# Finite-resolution bias of infrared gas absorbance

**Claim.** An instrument that averages transmission over unresolved structure reports an absorbance that bends below the linear law. A linear calibration then underrates the ratio of inlet to outlet gas, and the inferred destruction and removal efficiency (DRE) comes out low.

## Setup and conventions

CF$_4$ is measured before and after an abatement unit, in a multipass cell, in a window centred at 1283 cm$^{-1}$.

- $c$: number density of CF$_4$ in the cell, uniform along the path. $L$: total path, the same for every ray. $u=cL$: column.
- $k(\nu)$: absorption cross-section per molecule, with $0\le k\le K$ for some finite $K$. Inlet and outlet are measured at the same temperature and pressure, and $k(\nu)$ is taken to be the same function for both.
- $w(\nu)\ge 0$, $\int w\,d\nu=1$: weight of one spectral element. It is the product of incident spectrum and instrument response, normalised.
- $\langle f\rangle=\int w f\,d\nu$. Mean $m=\langle k\rangle>0$, variance $V=\langle k^2\rangle-m^2$, third central moment $M_3=\langle (k-m)^3\rangle$.
- Absorbances use the natural logarithm. CF$_4$ is the sole absorber in the window, and the detector is linear.

Beer's law holds at each wavenumber. The detector sums the light first and the logarithm comes afterwards:

$$T(u)=\langle e^{-ku}\rangle,\qquad A(u)=-\ln T(u). \tag{1}$$

A linear calibration with slope $g>0$ reports $c^*=A/(gL)$. Let $\varphi=Q_\text{out}/Q_\text{in}$ be the ratio of volume flows, both referred to the temperature and pressure of the cell. True and inferred DRE are

$$D=1-\varphi\,\frac{c_\text{out}}{c_\text{in}},\qquad D^*=1-\varphi\,\frac{A(u_\text{out})}{A(u_\text{in})}. \tag{2}$$

The slope $g$ cancels. Premise for the sign of the error: $0<c_\text{out}<c_\text{in}$.

**To show:**

$$A(u)=um-\tfrac12Vu^2+\tfrac16M_3u^3+O(u^4), \tag{3}$$

$$A(u)\le um,\qquad \frac{A(u)}{u}\ \text{does not increase with }u,\qquad D^*\le D. \tag{4}$$

## Route 1: follow the surviving light

Method: build up the column in thin slices and track the spectrum of the light that is left.

**Step 1. Local slope.** After a column $s$ the surviving light has the normalised weight

$$w_s(\nu)=\frac{w(\nu)e^{-k(\nu)s}}{T(s)},\qquad \langle f\rangle_s=\int w_s f\,d\nu .$$

Since $k$ is bounded, differentiation may be taken under the integral. Then $T'(s)=-\langle ke^{-ks}\rangle=-T(s)\langle k\rangle_s$, so

$$A'(s)=\langle k\rangle_s . \tag{5}$$

The next slice is absorbed with the mean cross-section of the light that reaches it.

**Step 2. The slope falls.** Apply the quotient rule to $\langle k\rangle_s=\langle ke^{-ks}\rangle/T(s)$:

$$A''(s)=-\langle k^2\rangle_s+\langle k\rangle_s^2=-V_s,\qquad V_s=\big\langle(k-\langle k\rangle_s)^2\big\rangle_s\ge0. \tag{6}$$

Strongly absorbed wavenumbers are removed first, and the remainder absorbs less per molecule.

**Step 3. Integrate twice.** With $A(0)=0$ and $A'(0)=m$,

$$A(u)=um-\int_0^u(u-s)\,V_s\,ds. \tag{7}$$

The integrand is non-negative, hence $A\le um$.

**Step 4. Series.** For any power, $\frac{d}{ds}\langle k^n\rangle_s=-\langle k^{n+1}\rangle_s+\langle k^n\rangle_s\langle k\rangle_s$. Therefore

$$\frac{dV_s}{ds}=-\langle k^3\rangle_s+3\langle k^2\rangle_s\langle k\rangle_s-2\langle k\rangle_s^3,$$

which equals $-M_3$ at $s=0$. Insert $V_s=V-M_3s+O(s^2)$ in (7). The integrals $\int_0^u(u-s)\,ds=u^2/2$ and $\int_0^u(u-s)s\,ds=u^3/6$ give (3).

**Step 5. Reading per column.** The function $uA'-A$ vanishes at $u=0$ and has derivative $uA''=-uV_u$. Hence

$$\frac{d}{du}\frac{A}{u}=\frac{uA'-A}{u^2}=-\frac1{u^2}\int_0^u sV_s\,ds\le0. \tag{8}$$

**Step 6. DRE.** Subtract the two parts of (2), with $c_\text{out}/c_\text{in}=u_\text{out}/u_\text{in}$, and use (8):

$$D-D^*=\frac{\varphi u_\text{out}}{A(u_\text{in})}\left[\frac{A(u_\text{out})}{u_\text{out}}-\frac{A(u_\text{in})}{u_\text{in}}\right]
=\frac{\varphi u_\text{out}}{A(u_\text{in})}\int_{u_\text{out}}^{u_\text{in}}\frac{du}{u^2}\int_0^u sV_s\,ds\ \ge0. \tag{9}$$

To lowest order in the columns, $V_s\to V$ and $A(u_\text{in})\to mu_\text{in}$:

$$D-D^*\simeq(1-D)\,\frac{V}{2m}\,(u_\text{in}-u_\text{out}). \tag{10}$$

## Route 2: treat the whole column at once

Method: raw moments for the series, tangent lines of convex functions for the inequalities. No derivative with respect to $u$ is taken.

**Step 1. Series of the transmission.** For $x\ge0$, $e^{-x}=1-x+x^2/2-x^3/6+\rho$ with $0\le\rho\le x^4/24$. Put $x=ku$ and average. With $m_n=\langle k^n\rangle$ and $m_1=m$,

$$y\equiv1-T=um_1-\tfrac12u^2m_2+\tfrac16u^3m_3+O(u^4).$$

Because $0\le1-e^{-x}\le x$, also $0\le y\le um$. For $um<1$ the logarithm can be expanded.

**Step 2. Series of the absorbance.** Insert $y$ in $A=-\ln(1-y)=y+y^2/2+y^3/3+O(y^4)$ and collect powers:

| power | from $y$ | from $y^2/2$ | from $y^3/3$ | sum |
|---|---|---|---|---|
| $u$ | $m_1$ | – | – | $m$ |
| $u^2$ | $-m_2/2$ | $m_1^2/2$ | – | $-V/2$ |
| $u^3$ | $m_3/6$ | $-m_1m_2/2$ | $m_1^3/3$ | $M_3/6$ |

The last entry uses $M_3=m_3-3m_1m_2+2m_1^3$. This is (3).

**Step 3. Upper bound.** The graph of $e^{-x}$ lies above its tangent at $x=um$:

$$e^{-ku}\ge e^{-um}\,[1-(ku-um)].$$

The bracket averages to 1, so $T\ge e^{-um}$ and $A\le um$. This holds for every $u\ge0$, also where the series is of no use. For $u>0$, equality requires $k=m$ almost everywhere that $w>0$: there must be no structure to average.

**Step 4. Compare two columns.** Let $r=c_\text{in}/c_\text{out}=u_\text{in}/u_\text{out}>1$, $z=e^{-ku_\text{out}}$ and $\bar z=\langle z\rangle=T(u_\text{out})$. For $r>1$ the function $z^r$ is convex on $z>0$ and lies above its tangent at $\bar z$:

$$z^r\ge\bar z^{\,r}+r\bar z^{\,r-1}(z-\bar z).$$

The last term averages to zero. Since $z^r=e^{-ku_\text{in}}$, this reads $T(u_\text{in})\ge T(u_\text{out})^r$, or

$$A(u_\text{in})\le r\,A(u_\text{out}). \tag{11}$$

Division by $u_\text{in}=ru_\text{out}$ gives the monotonic fall of $A/u$ in (4).

**Step 5. DRE.** From (11), $A(u_\text{out})/A(u_\text{in})\ge1/r=c_\text{out}/c_\text{in}$. Insert in (2): $D^*\le D$.

## Worked model

All numbers below belong to a model absorber, not to the measured spectrum of CF$_4$. Take

$$k(\nu)=k_0\left[1+b\cos\frac{2\pi(\nu-\nu_0)}{\delta}\right],$$

with assumed $k_0=$ 10⁻¹⁸ cm$^2$, assumed modulation $b=$ 0.8 and assumed spacing $\delta=$ 0.05 cm$^{-1}$. The weight $w$ is a box of assumed width 0.5 cm$^{-1}$ centred at $\nu_0=$ 1283 cm$^{-1}$. The box holds a whole number of periods, so the cosine averages to zero and its square to $1/2$: $m=k_0$, $V=b^2k_0^2/2$. The average of the exponential over whole periods is a modified Bessel function, $\langle e^{-a\cos\theta}\rangle=I_0(a)$, hence

$$A(u)=k_0u-\ln I_0(bk_0u). \tag{12}$$

Given: $L=$ 5 m, $\varphi=$ 2 and the densities in the table. The slope is set to the mean cross-section, $g=m$, so the fraction of the true density that is reported is $A/(k_0u)$.

| quantity | inlet | outlet |
|---|---|---|
| true $c$ (cm$^{-3}$) | 4 × 10¹⁵ | 2 × 10¹⁴ |
| linear absorbance $k_0u$ | 2 | 0.100 |
| apparent absorbance $A$ | 1.44 | 0.0984 |
| reported fraction $A/(k_0u)$ | 0.720 | 0.984 |
| reported $c^*$ (cm$^{-3}$) | 2.88 × 10¹⁵ | 1.97 × 10¹⁴ |

- True DRE: $D=$ 0.900.
- Inferred DRE: $D^*=$ 0.863.
- Shortfall $D-D^*$: 0.0366 from (2) and (12), against 0.0304 from the lowest-order formula (10).

The inlet loses the larger fraction of its reading. In emission accounting, the emitted fraction $1-D^*$ inferred here is 1.37 times the true one.

Step 3 of Route 1, the bound $A\le um$, is shown here for the model: the apparent absorbance (12) is plotted against the linear absorbance $k_0u$ at fixed modulation $b=$ 0.8. The gap below the linear law is slight at the outlet column and wide at the inlet column. The series (3), cut after the $u^2$ term, follows the full curve at small columns and falls below it at larger ones.

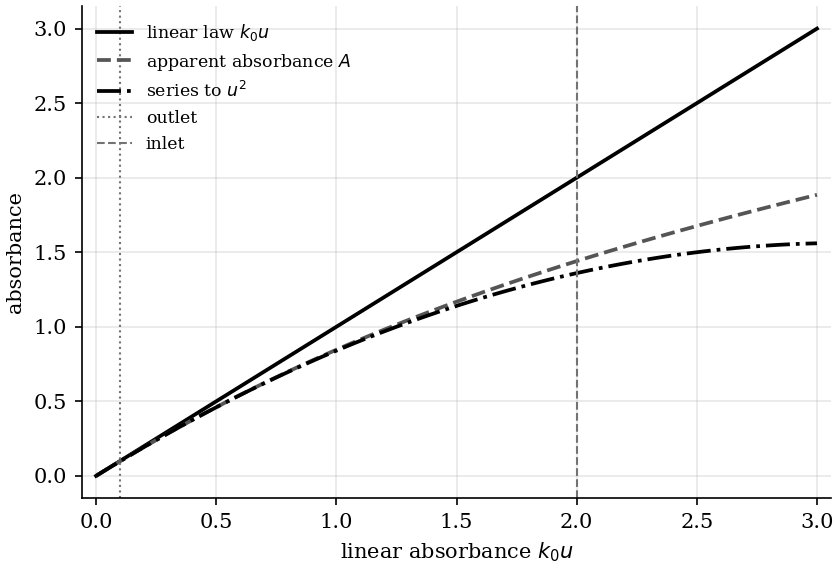

## Consequences

**A different slope does not help.** The reported fraction is $c^*/c=A/(gu)$. A new $g$ multiplies inlet and outlet by the same factor and leaves $D^*$ unchanged.

**Matched columns remove the bias.** Let the inlet be measured over a shorter path $L_\text{in}$ with $c_\text{in}L_\text{in}=c_\text{out}L_\text{out}$, with the same $k$ and $w$. Both readings then have the same $u$ and the same $A$, so

$$\frac{c^*_\text{out}}{c^*_\text{in}}=\frac{L_\text{in}}{L_\text{out}}=\frac{c_\text{out}}{c_\text{in}},$$

and $D^*=D$. In the model this asks for an inlet path of 25 cm.

**Second-order correction.** Solve (3) for $u$ by putting $u=A/m+\alpha A^2$. The terms in $A^2$ cancel if $m\alpha=V/(2m^2)$:

$$u=\frac Am+\frac{V}{2m^3}A^2+O(A^3). \tag{13}$$

Applied to both readings of the model, (13) without its remainder moves the inferred DRE from 0.863 to 0.887; the true value is 0.900. The rest of the gap comes from the omitted higher orders. The full curve (12) can be inverted without this gap, because $A'=\langle k\rangle_u>0$ makes $A$ strictly increasing.

## What each route assumes

**Both routes.** Beer's law at each wavenumber, one absorber, one path length, a linear detector, and the same $k(\nu)$ and $w(\nu)$ for inlet and outlet. The sign of the bias rests on $w\ge0$, and the sign of the DRE error also on $c_\text{out}<c_\text{in}$. No line shape is assumed outside the worked model.

**Route 1.** It needs $T(u)$ to be twice differentiable for the inequalities, and smooth enough at $u=0$ for the series; bounded $k$ secures both. Non-negative $w$ makes $w_s$ a proper weight and $V_s$ a true variance. In return it yields the deficits in integral form, (7) and (9), at any column.

**Route 2.** The series needs finite moments up to the fourth and a small column. The bound $A\le um$ needs a finite mean $m$. The comparison (11) needs neither a small column nor any moment: convexity, $k\ge0$ and a non-negative normalised weight suffice. In return it yields the signs without the size of the deficit at large columns.